# Dopant evaporated during the pre-epitaxial bake

## The premises

**Student:** A uniformly doped wafer is heated in hydrogen before any layer is grown, and dopant leaves through its surface. I want the dose $Q$, the number of dopant atoms lost per unit area. Why can't I multiply the initial evaporation flux by the bake time?

**Lecturer:** Because the flux depends on the concentration at the surface. Evaporation lowers that concentration, diffusion from the interior replenishes it, and we have to solve for both together. Let $C(x,t)$ be the number of dopant atoms per unit volume at depth $x$ and time $t$. We use five premises.

1. The solid fills the half-space $x\ge 0$ and is laterally uniform. Its surface stays at $x=0$: the host neither grows nor is removed.
2. The temperature is constant from $t=0$ on. All the dopant is mobile and obeys Fick's law with a constant diffusivity $D>0$, without drift and without sources or sinks in the volume.
3. At $t=0$ the concentration has the uniform value $C_s$. The subscript stands for substrate.
4. For $t>0$ dopant leaves the surface with the flux $J(t)=h\,C(0,t)$. The evaporation coefficient $h>0$ is constant and has the dimension of a velocity. The surface stores no dopant, and the gas returns none.
5. The deep interior is undisturbed. The concentration is bounded, and the deficit $C_s-C$ and its gradient vanish at great depth fast enough to be integrated over $x$. The integrals of the deficit and of its square tend to zero as $t\to0$.

**Student:** I don't see the hydrogen in that list, or the value of the temperature.

**Lecturer:** The gas enters through premise 4, by the value of $h$ and by the assumption that it carries the evaporated dopant away. The temperature enters through the values of $D$ and $h$. The derivation holds for any positive pair of them.

Take the diffusion flux $j=-D\,\partial C/\partial x$ as positive when it points into the solid. Conservation of atoms, $\partial C/\partial t=-\partial j/\partial x$, then gives

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial x^2},\qquad C(x,0)=C_s. \tag{1}$$

Since the surface stores nothing, the flux $-j(0,t)$ that arrives there from inside equals the flux that evaporates:

$$D\,\frac{\partial C}{\partial x}(0,t)=h\,C(0,t),\qquad t>0. \tag{2}$$

**Student:** This is a loss. Shouldn't there be a minus sign?

**Lecturer:** There are two, and they cancel: one from Fick's law and one because the outward direction is that of decreasing $x$. Equation (2) says that the concentration rises with depth, so that diffusion carries dopant toward the surface. The dose is the time integral of the loss:

$$Q(t)=\int_0^t h\,C(0,t')\,dt'. \tag{3}$$

From $D$ and $h$ we can form a length and a time,

$$\ell=\frac{D}{h},\qquad \tau=\frac{D}{h^2},$$

and with them we define a scaled depth and a scaled square root of time:

$$u=\frac{x}{2\sqrt{Dt}},\qquad s=h\sqrt{\frac{t}{D}}=\frac{\sqrt{Dt}}{\ell}=\sqrt{\frac{t}{\tau}}. \tag{4}$$

Our convention for the error function is $\operatorname{erf}u=(2/\sqrt\pi)\int_0^u e^{-z^2}dz$, with $\operatorname{erfc}u=1-\operatorname{erf}u$.

## The concentration profile

**Student:** I can solve the diffusion equation when the surface value is prescribed, or the surface gradient. Condition (2) prescribes neither.

**Lecturer:** It prescribes a combination of the two, so take that combination as the unknown:

$$w(x,t)=C-\ell\,\frac{\partial C}{\partial x}. \tag{5}$$

Equation (1) is linear with constant coefficients. The derivative of a solution with respect to $x$ is therefore a solution, and so is $w$. Condition (2) becomes $w(0,t)=0$. At the start the gradient vanishes for $x>0$, so $w(x,0)=C_s$. For $w$ we have a problem with a prescribed surface value.

Try $w=W(u)$. Then $\partial w/\partial t=-uW'/(2t)$ and $D\,\partial^2w/\partial x^2=W''/(4t)$, so the diffusion equation reduces to

$$W''+2uW'=0.$$

One integration makes $W'$ proportional to $e^{-u^2}$. The surface condition is $W(0)=0$. The initial condition is $W(\infty)=C_s$, because $u\to\infty$ when $t\to0$ at fixed $x>0$. A second integration gives

$$w=C_s\operatorname{erf}u. \tag{6}$$

**Student:** But now you need $C$ back from $w$. That is a first-order differential equation, and it brings a free constant.

**Lecturer:** Premise 5 fixes it. The homogeneous equation has the solution $e^{x/\ell}$, which is unbounded and must be absent. Multiply (5) by $-e^{-x/\ell}/\ell$:

$$\frac{\partial}{\partial x}\left(C\,e^{-x/\ell}\right)=-\frac{w}{\ell}\,e^{-x/\ell}.$$

Integrate from $x$ to infinity, where $Ce^{-x/\ell}$ vanishes, and write the integration variable as $x+\ell y$:

$$C(x,t)=\int_0^\infty e^{-y}\,w(x+\ell y,t)\,dy. \tag{7}$$

The weight $e^{-y}$ integrates to 1, so $C$ is an average of $w$ over the depths beyond $x$. Since $w$ increases with depth and stays below $C_s$, we have $w<C<C_s$ for $t>0$, or

$$0<C_s-C<C_s\operatorname{erfc}u. \tag{8}$$

To evaluate (7), integrate by parts and insert $\partial w/\partial x=C_s\,e^{-u^2}/\sqrt{\pi Dt}$:

$$C=w(x,t)+\frac{C_s\,\ell}{\sqrt{\pi Dt}}\int_0^\infty e^{-y}\exp\left[-\frac{(x+\ell y)^2}{4Dt}\right]dy.$$

Substitute $\ell y=2\sqrt{Dt}\,z$, which by (4) means $y=2sz$:

$$\frac{C}{C_s}=\operatorname{erf}u+\frac{2}{\sqrt\pi}\int_0^\infty e^{-(u+z)^2-2sz}\,dz. \tag{9}$$

Complete the square in the exponent,

$$(u+z)^2+2sz=(z+u+s)^2-2us-s^2.$$

What remains is a Gaussian integral from $u+s$ to infinity, and the profile is

$$C(x,t)=C_s\left[\operatorname{erf}u+e^{2us+s^2}\operatorname{erfc}(u+s)\right]. \tag{10}$$

**Student:** I distrust the start of the bake. The initial profile is flat, yet (2) demands a gradient $C_s/\ell$ at the surface as soon as $C(0,t)$ is near $C_s$. Those conditions contradict each other.

**Lecturer:** They apply at different points: the first for $x>0$ at $t=0$, the second for $x=0$ at $t>0$. From (5), (6) and (10),

$$\frac{\partial C}{\partial x}=\frac{C-w}{\ell}=\frac{C_s}{\ell}\,e^{2us+s^2}\operatorname{erfc}(u+s). \tag{11}$$

At $x=0$ this tends to $C_s/\ell$ as $t\to0$. At any fixed $x>0$ it lies between 0 and $(C_s/\ell)\operatorname{erfc}u$, because $C<C_s$, and so it tends to zero. The gradient is confined to a layer whose thickness shrinks as $\sqrt{Dt}$, and both conditions are met.

**Student:** You still guessed the form of $w$. How do I know that (10) solves the original problem, and that nothing else does?

**Lecturer:** Equation (7) superposes shifted solutions of the diffusion equation with weights independent of time, so it solves that equation. It obeys (5) with $w(0,t)=0$, which is (2). The bounds (8) and the bound on the gradient give the initial condition and premise 5.

For uniqueness, let $v$ be the difference of two solutions. It obeys the diffusion equation and (2), and it starts from zero. Integration by parts gives

$$\frac{d}{dt}\,\frac12\int_0^\infty v^2\,dx=-h\,v(0,t)^2-D\int_0^\infty\left(\frac{\partial v}{\partial x}\right)^2dx\le0.$$

The integral of $v^2$ starts at zero, cannot increase and cannot be negative. Hence $v=0$.

## The dose

**Student:** Then I set $u=0$ in (10) and integrate over time. But I don't know an antiderivative of an exponential times an error function.

**Lecturer:** A differential equation for that product supplies it. Write the surface concentration as $C(0,t)=C_s f(s)$. Equations (10) and (9) at $u=0$ give two forms:

$$f(s)=e^{s^2}\operatorname{erfc}s=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2-2sz}\,dz. \tag{12}$$

The integral shows that $f$ is positive and decreases steadily from $f(0)=1$. Differentiating the product, with $d(\operatorname{erfc}s)/ds=-(2/\sqrt\pi)e^{-s^2}$, gives

$$f'(s)=2s\,f(s)-\frac{2}{\sqrt\pi}. \tag{13}$$

Now put $t'=\tau\sigma^2$ in (3), so that $dt'=2\tau\sigma\,d\sigma$, and use $h\tau=\ell$:

$$Q=C_s\,\ell\int_0^s 2\sigma f(\sigma)\,d\sigma=C_s\,\ell\int_0^s\left[f'(\sigma)+\frac{2}{\sqrt\pi}\right]d\sigma.$$

The last integral is $f(s)-f(0)+2s/\sqrt\pi$. The dose evaporated in the time $t$ is therefore

$$\boxed{\,Q=C_s\,\frac{D}{h}\left[e^{s^2}\operatorname{erfc}s-1+\frac{2s}{\sqrt\pi}\right],\qquad s=h\sqrt{\frac{t}{D}}\,} \tag{14}$$

Call the bracket $g(s)$. It is a pure number, and the prefactor $C_s\ell$ is a number of atoms per unit area, as a dose must be.

**Student:** That counts the atoms crossing the surface. If I count the atoms missing from the solid, do I get the same?

**Lecturer:** Integrate (1) over depth and use (2):

$$\frac{d}{dt}\int_0^\infty(C_s-C)\,dx=D\,\frac{\partial C}{\partial x}(0,t)=h\,C(0,t).$$

The missing amount and $Q$ have the same derivative, and both start from zero, so they are equal. We can also evaluate the missing amount directly. By (5) and (6), $C_s-C=C_s\operatorname{erfc}u-\ell\,\partial C/\partial x$. For the first term, integration by parts gives

$$\int_U^\infty\operatorname{erfc}u\,du=\frac{e^{-U^2}}{\sqrt\pi}-U\operatorname{erfc}U, \tag{15}$$

which equals $1/\sqrt\pi$ at $U=0$. The second term integrates to the difference between the deep value and the surface value. With $dx=2\sqrt{Dt}\,du$,

$$Q=2C_s\sqrt{\frac{Dt}{\pi}}-\ell\,\left[C_s-C(0,t)\right]. \tag{16}$$

Since $\sqrt{Dt}=\ell s$, this is (14) again, obtained without an integration over time. It also identifies the terms. The first is the dose that would be missing from the profile $w$, whose surface is held at zero concentration. The second is the amount that the solid retains because $h$ is finite.

## Short and long bakes

**Student:** My estimate was $hC_st$, which is proportional to $s^2$. Your bracket contains a term linear in $s$. At short times that would be the larger one, and your dose would exceed mine.

**Lecturer:** The linear term cancels against the one in $f$. To see this with a bound on the remainder, use the Gaussian moments

$$\frac{2}{\sqrt\pi}\int_0^\infty z^m e^{-z^2}dz=1,\quad\frac{1}{\sqrt\pi},\quad\frac12,\quad\frac{1}{\sqrt\pi}\qquad\text{for } m=0,1,2,3.$$

The first two let us put all three terms of $g$ under the integral in (12):

$$g(s)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-z^2}\left(e^{-2sz}-1+2sz\right)dz. \tag{17}$$

For $a>0$, Taylor's theorem with the Lagrange remainder gives $e^{-a}-1+a=a^2/2-(a^3/6)e^{-\theta a}$ with some $\theta$ between 0 and 1. The left side thus lies between $a^2/2-a^3/6$ and $a^2/2$. Put $a=2sz$ and use the other two moments:

$$s^2-\frac{4s^3}{3\sqrt\pi}<g(s)<s^2.$$

Your estimate is $Q_h=hC_st=C_s\ell s^2$, so

$$1-\frac{4s}{3\sqrt\pi}<\frac{Q}{Q_h}<1. \tag{18}$$

Thus $Q_h$ is an upper bound at every time and is the limiting form for $t\ll\tau$. It does not contain $D$. In this limit the surface concentration is still close to $C_s$, and the surface step sets the rate.

**Student:** And for a long bake? The factor $e^{s^2}$ grows without limit.

**Lecturer:** The complementary error function falls faster. In (12) use $1-z^2<e^{-z^2}<1$ and integrate each bound against $e^{-2sz}$:

$$\frac{1}{\sqrt\pi\,s}\left(1-\frac{1}{2s^2}\right)<f(s)<\frac{1}{\sqrt\pi\,s}. \tag{19}$$

The surface concentration therefore tends to zero, and the flux $J=hC_sf$ approaches $C_s\sqrt{D/(\pi t)}$ from below. Define

$$Q_D=2C_s\sqrt{\frac{Dt}{\pi}}=C_s\,\ell\,\frac{2s}{\sqrt\pi}.$$

Equation (16) reads $Q=Q_D-C_s\ell\,(1-f)$. Because $0<f<1$,

$$1-\frac{\sqrt\pi}{2s}<\frac{Q}{Q_D}<1. \tag{20}$$

So $Q_D$ is a second upper bound at every time, and it is the limiting form for $t\gg\tau$. It does not contain $h$. Diffusion now sets the rate, and no increase of $h$ can remove more than $Q_D$ in the time $t$. The dose passes from $hC_st$ to $2C_s\sqrt{Dt/\pi}$.

**Student:** So the curves of $Q$ and $Q_D$ merge in the end.

**Lecturer:** Their ratio tends to 1, but their difference does not tend to zero. It is $C_s\ell\,(1-f)$, which rises toward $C_sD/h$. The solid keeps a fixed amount more than it would with a surface held at zero concentration, while both doses grow as $\sqrt t$.

**Student:** With two upper bounds I could take the smaller one and forget the error function. How wrong could I be?

**Lecturer:** The bounds cross where $s^2=2s/\sqrt\pi$, that is, at

$$s_\times=\frac{2}{\sqrt\pi},\qquad t_\times=\frac{4D}{\pi h^2}. \tag{21}$$

Before that time $Q_h$ is the smaller. By (3), the ratio $Q/Q_h$ is the time average of the decreasing function $f$, so it falls as the bake goes on. After that time $Q_D$ is the smaller, and $Q/Q_D$ is proportional to $g(s)/s$. Now $g''=f''$, which is positive by (12), and $g(0)=0$. For a convex function that starts at zero, $g(s)/s$ increases.

The ratio of the dose to the smaller bound thus has its minimum at the crossing. There it equals $(\pi/4)\,g(s_\times)$ = 0.525. Your shortcut overestimates the dose by a factor of up to 1.91.

## Testing the premises

**Student:** Suppose I am unsure of $D$ and $h$. Which of them matters more?

**Lecturer:** That depends on $s$, and one function decides it. Define the local exponent of the dose with respect to time. Equation (13) gives $g'=2sf$, and $s$ is proportional to $\sqrt t$, so

$$n=\frac{\partial\ln Q}{\partial\ln t}=\frac{s\,g'(s)}{2g(s)}=\frac{s^2f(s)}{g(s)}. \tag{22}$$

In $Q=C_s(D/h)\,g(s)$, the variable $s$ is proportional to $h$ and to $D^{-1/2}$, and $d\ln g/d\ln s=2n$. The chain rule gives

$$\frac{\partial\ln Q}{\partial\ln h}=2n-1,\qquad\frac{\partial\ln Q}{\partial\ln D}=1-n. \tag{23}$$

For small $s$, $f\to1$ and (18) give $n\to1$, and the two sensitivities tend to 1 and 0. For large $s$, (19) and (20) give $n\to1/2$, and they tend to 0 and $1/2$.

**Student:** Premise 4 bothers me more. Autodoping means that dopant in the gas finds its way back into the solid, and you have forbidden that.

**Lecturer:** Then replace that premise by one with a constant return flux. Write the return flux as $hC_g$, so that the net loss is $h\,[C(0,t)-C_g]$. Here $C_g$ is the concentration in the solid at which loss and return balance. The difference $C-C_g$ obeys the diffusion equation and condition (2), and its initial value is $C_s-C_g$. By linearity the net dose is

$$Q_{\rm net}=(C_s-C_g)\,\frac{D}{h}\,g(s). \tag{24}$$

The time dependence and the crossing time are unchanged. If $C_g$ exceeds $C_s$, the net dose is negative and the wafer takes up dopant. This extension requires $C_g$ to be constant during the bake.

**Student:** And premise 1? A wafer isn't infinitely thick.

**Lecturer:** We can bound the effect of that. Return to $C_g=0$ and take a slab $0\le x\le L$ with no flux through $x=L$. That plane may be a sealed back face, or the midplane of a wafer of thickness $2L$ that loses dopant equally through both faces. Let $C_L$ be the concentration in the slab and $Q_L$ the dose lost through $x=0$.

The difference $\psi=C-C_L$ obeys the diffusion equation and (2), and starts from zero. At $x=L$ its gradient equals $\partial C/\partial x$, which is positive by (11), so $\psi$ is fed through that plane. The maximum principle for the diffusion equation, with these boundary conditions and $h>0$, then gives $\psi\ge0$. Hence $Q-Q_L=\int_0^t h\,\psi(0,t')\,dt'$ is not negative. The balance of $\psi$ over the slab reads

$$Q-Q_L+\int_0^L\psi\,dx=\int_0^t D\,\frac{\partial C}{\partial x}(L,t')\,dt'=\int_L^\infty(C_s-C)\,dx.$$

The last equality is (1) integrated over time and over the depths beyond $L$. Drop the non-negative integral of $\psi$ on the left. On the right use (8), and then (15) with $U=L/(2\sqrt{Dt})$, dropping its negative term:

$$0\le Q-Q_L\le Q_D\exp\left(-\frac{L^2}{4Dt}\right). \tag{25}$$

For a chosen tolerance $\varepsilon$ between 0 and 1, the slab's dose therefore differs from (14) by at most $\varepsilon Q$ whenever $L$ is at least

$$L_\varepsilon=2\sqrt{Dt}\,\sqrt{\ln\frac{Q_D}{\varepsilon Q}}. \tag{26}$$

## Numerical illustration: gallium in germanium

**Student:** Let's have a case. Take germanium doped with gallium at $C_s$ = 10¹⁸ cm$^{-3}$, baked in H$_2$ at 700 °C for $t$ = 600 s.

**Lecturer:** We treat it as a model system that obeys premises 1 to 5. For that temperature and gas we assume a diffusivity $D$ = 2 × 10⁻¹⁵ cm$^2$/s and an evaporation coefficient $h$ = 2 × 10⁻⁹ cm/s. Both are assumed round parameters, so the results belong to the model and are not measured properties of gallium in germanium.

The scales are $\ell$ = 10 nm and $\tau$ = 500 s. The diffusion length is $\sqrt{Dt}$ = 11.0 nm, which gives $s$ = 1.095.

**Student:** Then my estimate is $Q_h$ = 1.20 × 10¹² cm$^{-2}$, and the diffusion limit is $Q_D$ = 1.24 × 10¹² cm$^{-2}$. They nearly agree. Doesn't that confirm them?

**Lecturer:** It shows that the bake ends near the crossing time, $t_\times$ = 637 s, where the smaller bound is furthest from the dose in ratio. Equation (12) gives $f$ = 0.403, so the surface concentration has fallen to 4.03 × 10¹⁷ cm$^{-3}$. The flux into the gas has fallen in the same proportion, from 2.00 × 10⁹ to 8.06 × 10⁸ cm$^{-2}$ s$^{-1}$.

The bracket in (14) is $g$ = 0.639, and its prefactor is $C_sD/h$ = 1.00 × 10¹² cm$^{-2}$. The evaporated dose is

**$Q$ = 6.39 × 10¹¹ cm$^{-2}$.**

Your estimate is too large by a factor of 1.88, and the diffusion limit by a factor of 1.93. The dose equals the gallium initially contained in a layer 6.39 nm thick.

The dose stays below both bounds, following $Q_h$ in a short bake and approaching $Q_D$ in a long one, when we plot all three against the bake time on logarithmic axes with $C_s$ = 10¹⁸ cm$^{-3}$, $D$ = 2 × 10⁻¹⁵ cm$^2$/s and $h$ = 2 × 10⁻⁹ cm/s held fixed. Its slope falls gradually from 1 toward 1/2. The gap to the smaller bound is widest at $t_\times$ = 637 s, just after our bake of 600 s ends.

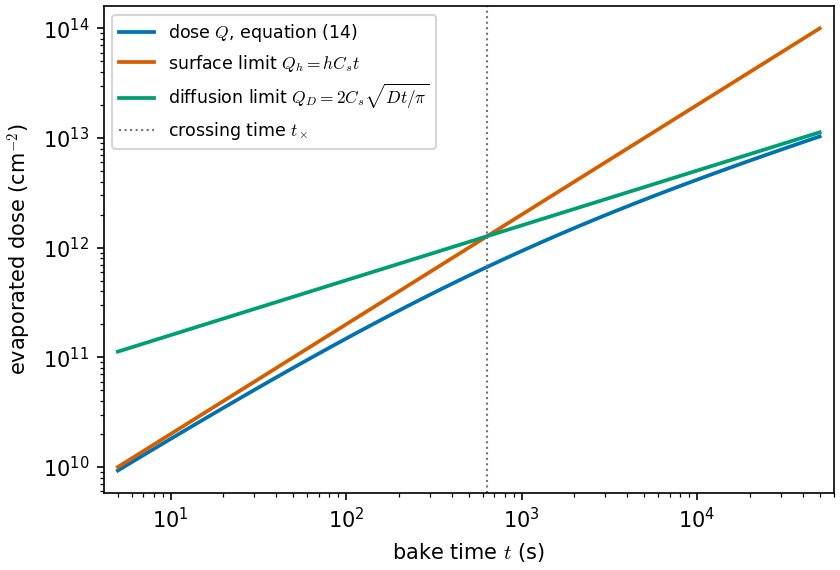

**Student:** And how much of that rests on the infinite thickness and on the two assumed parameters?

**Lecturer:** With the tolerance $\varepsilon$ = 0.001, equation (26) gives $L_\varepsilon$ = 60.3 nm, so any thicker slab loses the same dose to within that fraction. Equation (22) gives $n$ = 0.757. By (23), a small relative change in $h$ changes the dose by 0.513 times that relative change, and one in $D$ changes it by 0.243 times its own. The model's dose for this bake depends on both transport steps, and more strongly on evaporation at the surface than on diffusion toward it.